## Phase step of a p–n junction in a foil with dead surfaces

An electron wave that crosses a thin foil gains a phase proportional to the electrostatic potential integrated along its path. For a p–n junction seen edge-on, the phase therefore differs between the n side and the p side. The derivation below gives this step for a foil whose two surface layers carry no junction potential, and shows how the built-in potential and the dead thickness follow from steps measured at two foil thicknesses.

### Premises and conventions

The beam travels along $+z$ and the foil fills $0<z<t$. The junction plane is perpendicular to $x$. The electron has charge $-e$ with $e>0$, rest mass $m$, and speed $v$ in vacuum, with $\gamma=(1-v^2/c^2)^{-1/2}$. A forward wave is written $e^{+ikz}$, so its phase grows along the path. The potential $V(x,z)$ is in volts and is zero in vacuum far from the foil.

1. **Static, elastic scattering.** The potential does not depend on time, there is no magnetic field, and the total energy $W=\gamma mc^2$ is conserved. Spin is neglected.
2. **Phase object.** The phase is accumulated along straight lines of fixed $x$ at the local momentum, and is taken to first order in $V$.
3. **Dead layers.** Inside the foil
$$V(x,z)=V_b(z)+V_J(x)\,\chi(z),\qquad \chi(z)=\begin{cases}1, & d<z<t-d\\ 0, & \text{otherwise.}\end{cases}$$
Here $V_b$ contains the mean inner potential and any surface potential that is the same on both sides of the junction. The junction potential $V_J$ is confined to the active slab between two dead layers of thickness $d$, with $t>2d$.
4. **Neutral regions.** Far from the junction, $V_J$ takes the constant values $V_n$ on the n side and $V_p$ on the p side, with $V_n-V_p=V_j>0$. At zero bias, $V_j$ is taken equal to the built-in potential.
5. **No external fringing field.** $V=0$ for $z<0$ and $z>t$, and also along the path of the reference wave.
6. **Uniform foil.** The thickness $t$ is the same at the two compared positions.

### From the wave equation to the phase

The potential energy is $-eV$, so the kinetic energy including the rest energy is $W+eV$. The stationary Klein–Gordon equation is

$$-\hbar^2c^2\nabla^2\psi+m^2c^4\psi=(W+eV)^2\psi .$$

Define the local momentum $p$ by

$$c^2p^2=(W+eV)^2-m^2c^4 .$$

Inserting $\psi=e^{iS/\hbar}$ gives

$$(\nabla S)^2-i\hbar\nabla^2S=p^2 .$$

The phase-object premise drops $i\hbar\nabla^2S$ and the transverse terms in $(\nabla S)^2$. For the forward wave this leaves $\partial S/\partial z=p(x,z)$. Relative to a wave that travels the same distance in vacuum with momentum $p_0=\gamma mv$, the phase is

$$\varphi(x)=\frac1\hbar\int\left[p(x,z)-p_0\right]dz .$$

Now expand $p$ in powers of $V$. Since $c^2p_0^2=W^2-m^2c^4$,

$$p^2=p_0^2+\frac{2W}{c^2}\,eV+\frac{e^2V^2}{c^2}.$$

Taking the square root to second order gives

$$p=p_0+\frac{W}{c^2p_0}\,eV+\frac{e^2V^2}{2c^2p_0}\left(1-\frac{W^2}{c^2p_0^2}\right)+\dots$$

In the linear term, $W/(c^2p_0)=\gamma mc^2/(c^2\gamma mv)=1/v$. In the quadratic term, the bracket equals $-m^2c^4/(c^2p_0^2)$. Hence

$$p-p_0=\frac{eV}{v}-\frac{m^2e^2V^2}{2p_0^3}+\dots$$

The linear term gives the phase

$$\varphi(x)=C_E\int V(x,z)\,dz,\qquad C_E=\frac{e}{\hbar v}.$$

With the de Broglie wavelength $\lambda=h/p_0$, one has $\hbar=\lambda\gamma mv/(2\pi)$, and therefore

$$C_E=\frac{2\pi e}{\lambda\,\gamma m v^2}.$$

For an accelerating voltage $U$, the total energy is $W=mc^2+eU$. Then $v=c^2p_0/W$ gives

$$C_E=\frac{e\,(mc^2+eU)}{\hbar c\sqrt{eU\,(eU+2mc^2)}} .$$

### The step across the junction

By premise 5, the integral has no contribution from outside the foil. Premise 3 then gives

$$\varphi(x)=C_E\left[\int_0^tV_b(z)\,dz+V_J(x)\int_0^t\chi(z)\,dz\right],\qquad \int_0^t\chi\,dz=t-2d .$$

Take one position in the neutral n region and one in the neutral p region. The integral of $V_b$ is the same at both, because the thickness and $V_b(z)$ are the same. The phase of the reference wave is also common to both. Both contributions cancel in the difference $\Delta\varphi=\varphi_n-\varphi_p$, which leaves

$$\boxed{\;\Delta\varphi=C_E V_j\,(t-2d),\qquad C_E=\frac{2\pi e}{\lambda\,\gamma m v^2}\;}$$

The step is positive: the n side has the higher potential, so the electron moves faster there and its phase advances further.

### Reading the thickness plot

For foils with the same $V_j$ and $d$, a plot of $\Delta\varphi$ against $t$ is a straight line for $t>2d$. Its slope is $C_EV_j$. Extrapolated to $\Delta\varphi=0$, it meets the **thickness axis** at $t=2d$. Its intercept on the phase axis is $-2C_EV_jd$.

Two foils of thickness $t_1$ and $t_2$ suffice to find both unknowns. Subtracting their steps eliminates $d$:

$$V_j=\frac{\Delta\varphi_2-\Delta\varphi_1}{C_E\,(t_2-t_1)} .$$

For the dead thickness, form

$$t_1\Delta\varphi_2-t_2\Delta\varphi_1=C_EV_j\left[t_1(t_2-2d)-t_2(t_1-2d)\right]=2d\,C_EV_j\,(t_2-t_1).$$

Division by $\Delta\varphi_2-\Delta\varphi_1=C_EV_j(t_2-t_1)$ yields

$$2d=\frac{t_1\Delta\varphi_2-t_2\Delta\varphi_1}{\Delta\varphi_2-\Delta\varphi_1}.$$

If a single foil is analysed as though its full thickness were active, the inferred potential is

$$V_{\text{app}}=\frac{\Delta\varphi}{C_Et}=V_j\left(1-\frac{2d}{t}\right),$$

which lies below $V_j$ for every $d>0$.

A common offset $\delta$ in the measured thicknesses, $t_{\text{meas}}=t+\delta$, changes the line to $\Delta\varphi=C_EV_j(t_{\text{meas}}-\delta-2d)$. The slope, and with it $V_j$, is unaffected, while the intercept on the thickness axis becomes $2d+\delta$.

### Gradual recovery below the surfaces

The sharp boundary of premise 3 can be replaced by a profile $s(z)$ that describes how the junction potential recovers with depth below each surface. Let $s=1$ for depths beyond $w$, with $w\le t/2$, and let $s$ be independent of $t$. Each surface then removes the integral of $1-s$ from the active path:

$$\int_0^t\chi\,dz=t-2\int_0^w\left[1-s(z)\right]dz .$$

The boxed result keeps its form if $d$ is defined as

$$d=\int_0^w\left[1-s(z)\right]dz .$$

For a linear recovery $s=z/w$, this gives $d=w/2$. The intercept thus determines the integrated deficit of junction potential, and different profiles with the same deficit give the same line.

### Size of the quadratic term

The quadratic term of the momentum expansion cancels between the two sides in the dead layers, where their potentials agree. In the active slab, let $V_b$ be uniform and let $\bar V=V_b+(V_n+V_p)/2$ be the average of the total potentials on the two sides. The difference of their squares is $2\bar VV_j$, so the quadratic term changes the step by

$$\delta(\Delta\varphi)=-\frac{m^2e^2}{2\hbar p_0^3}\,2\bar VV_j\,(t-2d).$$

Dividing by the linear result and using $p_0=\gamma mv$,

$$\frac{\delta(\Delta\varphi)}{\Delta\varphi}=-\frac{e\bar V}{\gamma^3mv^2}.$$

This ratio does not depend on $t$. To this order, the quadratic term therefore rescales the slope and leaves the intercept $2d$ unchanged.

### Numerical illustration: a SiC junction

Consider a SiC p–n junction at zero bias with a built-in potential of 2.7 V, examined at an accelerating voltage of 300 kV. Two foils have thicknesses of 250 nm and 400 nm. Each surface has an assumed dead layer of 50 nm, so the phase steps below are those of the model.

The electron speed is $v/c=$ 0.777 and the wavelength is 0.00197 nm. The interaction constant is

$C_E=$ 0.00653 rad/(V nm).

The boxed result then gives:

| Foil thickness (nm) | Active thickness (nm) | Phase step (rad) | $V_{\text{app}}$ (V) |
|---|---|---|---|
| 250 | 150 | 2.64 | 1.62 |
| 400 | 300 | 5.29 | 2.02 |

The two steps define a line of slope 0.0176 rad/nm. Dividing the slope by $C_E$ returns $V_j=$ 2.70 V, and the line meets the thickness axis at $2d=$ 100 nm.

Foils with dead layers of 50 nm at each surface are compared with foils without dead layers in the plot of $\Delta\varphi$ against $t$, for $V_j=$ 2.7 V and an accelerating voltage of 300 kV. The two lines have the same slope, but the dead layers shift the line by $2d$ along the thickness axis. Below $t=2d$, the line with dead layers is only the extrapolation that gives the intercepts.

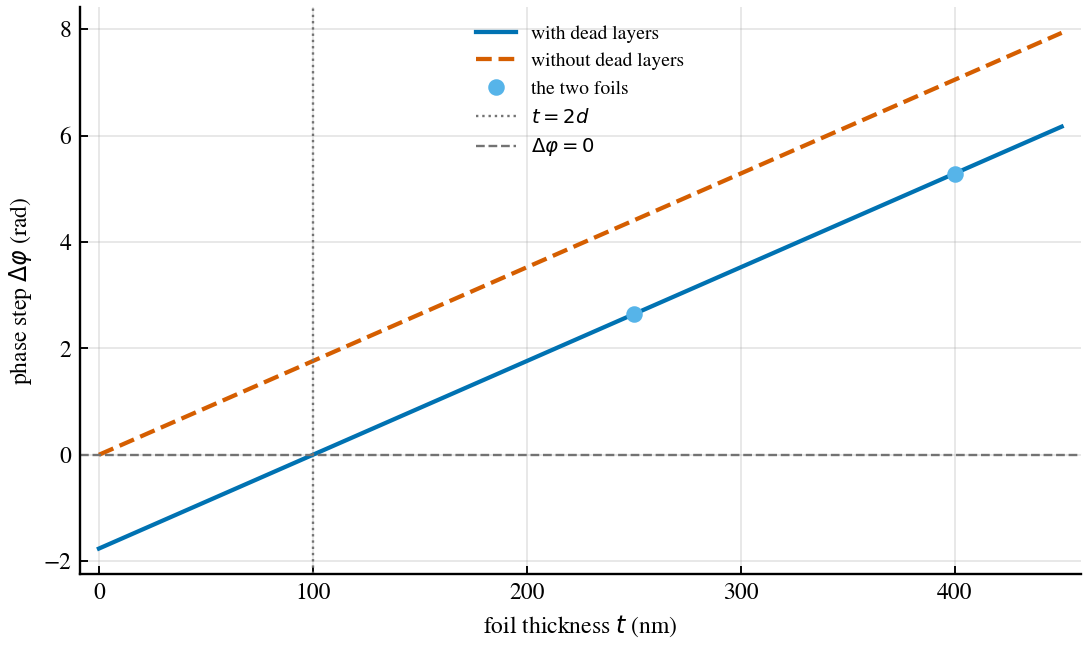

For an assumed average potential $\bar V=$ 15 V, the quadratic term lowers each step by a fraction 1.2 × 10⁻⁵. In the thicker foil, the dead layers lower the apparent potential from 2.7 V to 2.02 V; the thickness plot removes this deficit.